Lecturer: Epoxy (material 1, y > 0) is bonded to silicon (material 2, y < 0) along x > 0, with a traction-free crack along x < 0. Model both as isotropic, linear elastic half-planes in static plane strain without body forces. For the epoxy, assume Young's modulus E₁ = 3 GPa and Poisson's ratio ν₁ = 0.35. For silicon, take the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018).

Find the oscillation index ε of the tip stresses and bound it. Then, given a purely normal traction σ₀ = 10 MPa on the bond at r₀ = 1000 nm from the tip, find the traction at r₁ = 10 nm, keeping the singular term alone.

Student: Three elastic constants? That silicon isn't isotropic.

Lecturer: Our model replaces it by its Voigt average, the stiffness averaged over orientations. Its bulk modulus, shear modulus and Poisson's ratio are

K = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
μ₂ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
ν₂ = (K − 2μ₂/3)/[2(K + μ₂/3)] = 0.218.

For the epoxy, μ₁ = E₁/[2(1 + ν₁)] = 1.11 GPa. With κ = 3 − 4ν, we get κ₁ = 1.60 and κ₂ = 2.13.

Student: Why shouldn't the stresses simply vary as r^(−1/2)?

Lecturer: Let the boundary conditions decide. Write z = x + iy = r e^(iθ), with a star for conjugation. Muskhelishvili's analytic potentials Φ and Ω give the stresses and the displacements (u, v) in each material:

σyy − iσxy = Φ(z) + Ω(z*) + (z − z*)[Φ′(z)]*,
2μ ∂(u + iv)/∂x = κΦ(z) − Ω(z*) − (z − z*)[Φ′(z)]*.

The last terms vanish on y = 0. Try Φ = Aⱼzˢ and Ω = Bⱼzˢ in material j, and put q = e^(2πis). Finite strain energy at the tip and singular stress require −1 < Re s < 0, so q ≠ 1.

Free faces at θ = ±π give B₁ = −qA₁ and B₂ = −A₂/q. Traction continuity at θ = 0 gives A₁(1 − q) = A₂(1 − 1/q), hence A₂ = −qA₁ and B₂ = A₁. Displacement continuity then requires

(κ₁ + q)/μ₁ = −(κ₂q + 1)/μ₂,

so q = −g, where g = (κ₁μ₂ + μ₁)/(κ₂μ₁ + μ₂) > 0.

Student: But e^(2πis) has modulus one!

Lecturer: For real s, yes. Unless g = 1, s must be complex: s = −1/2 − iε, with e^(2πε) = g. Define Dundurs' parameter

β = [μ₁(κ₂ − 1) − μ₂(κ₁ − 1)]/[μ₁(κ₂ + 1) + μ₂(κ₁ + 1)].

Then g = (1 − β)/(1 + β), and

ε = (1/2π) ln[(1 − β)/(1 + β)].

Conjugating the traction on the bond gives

σyy + iσxy = σ₀(r/r₀)^(−1/2 + iε).

Our model has β = −0.219, g = 1.56 and ε = 0.0710.

Student: The shear moduli differ by a factor of 61. Couldn't a greater contrast make ε arbitrarily large?

Lecturer: For 0 ≤ ν < 1/2 in both solids, 1 < κ ≤ 3. Thus κ₁μ₂ + μ₁ ≤ 3(κ₂μ₁ + μ₂), or g ≤ 3. Swapping the materials inverts g, so g ≥ 1/3 too. Therefore

|ε| ≤ (ln 3)/(2π) = 0.175.

On a rigid substrate g tends to κ₁, so our epoxy would reach ε = 0.0748.

Compare our epoxy, ν₁ = 0.35, with the extremes ν₁ = 0 and ν₁ → 1/2 in the plot of ε against μ₂/μ₁, where ν₂ = 0.218 is held fixed. Each curve levels off at (ln κ₁)/(2π) as the substrate stiffens, and only the one for ν₁ = 0 approaches the bound. At silicon's ratio of 61, the epoxy is already close to its rigid-substrate value, so a greater contrast would add little.

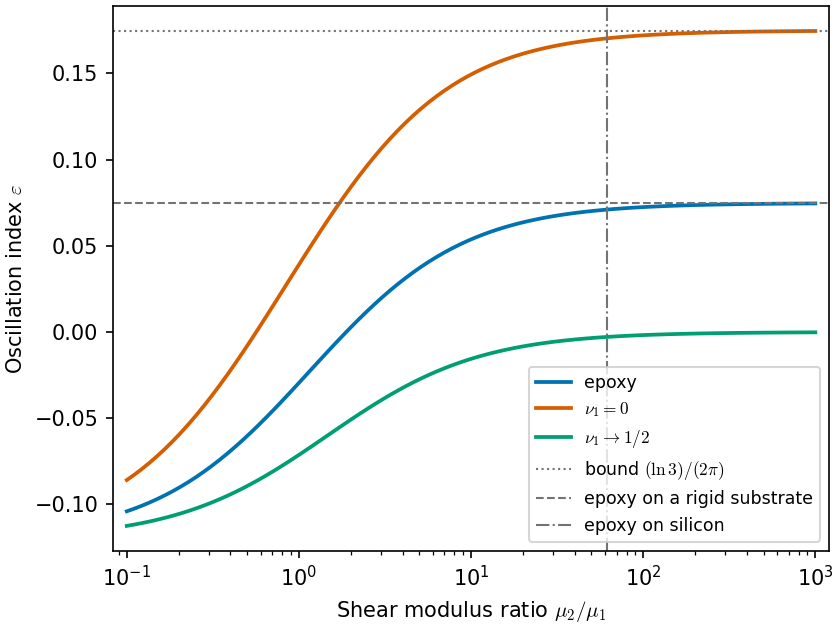

Student: Then what does so small an index change?

Lecturer: It turns the traction as you approach the tip. At r₁ the magnitude is σ₀(r₀/r₁)^(1/2) = 100 MPa, and the phase is ψ = ε ln(r₁/r₀) = −0.327 rad, or −18.7°. Multiplying the magnitude by cos ψ and sin ψ gives

σyy = 94.7 MPa, σxy = −32.1 MPa.

The traction that is purely normal at r₀ has a shear part at r₁.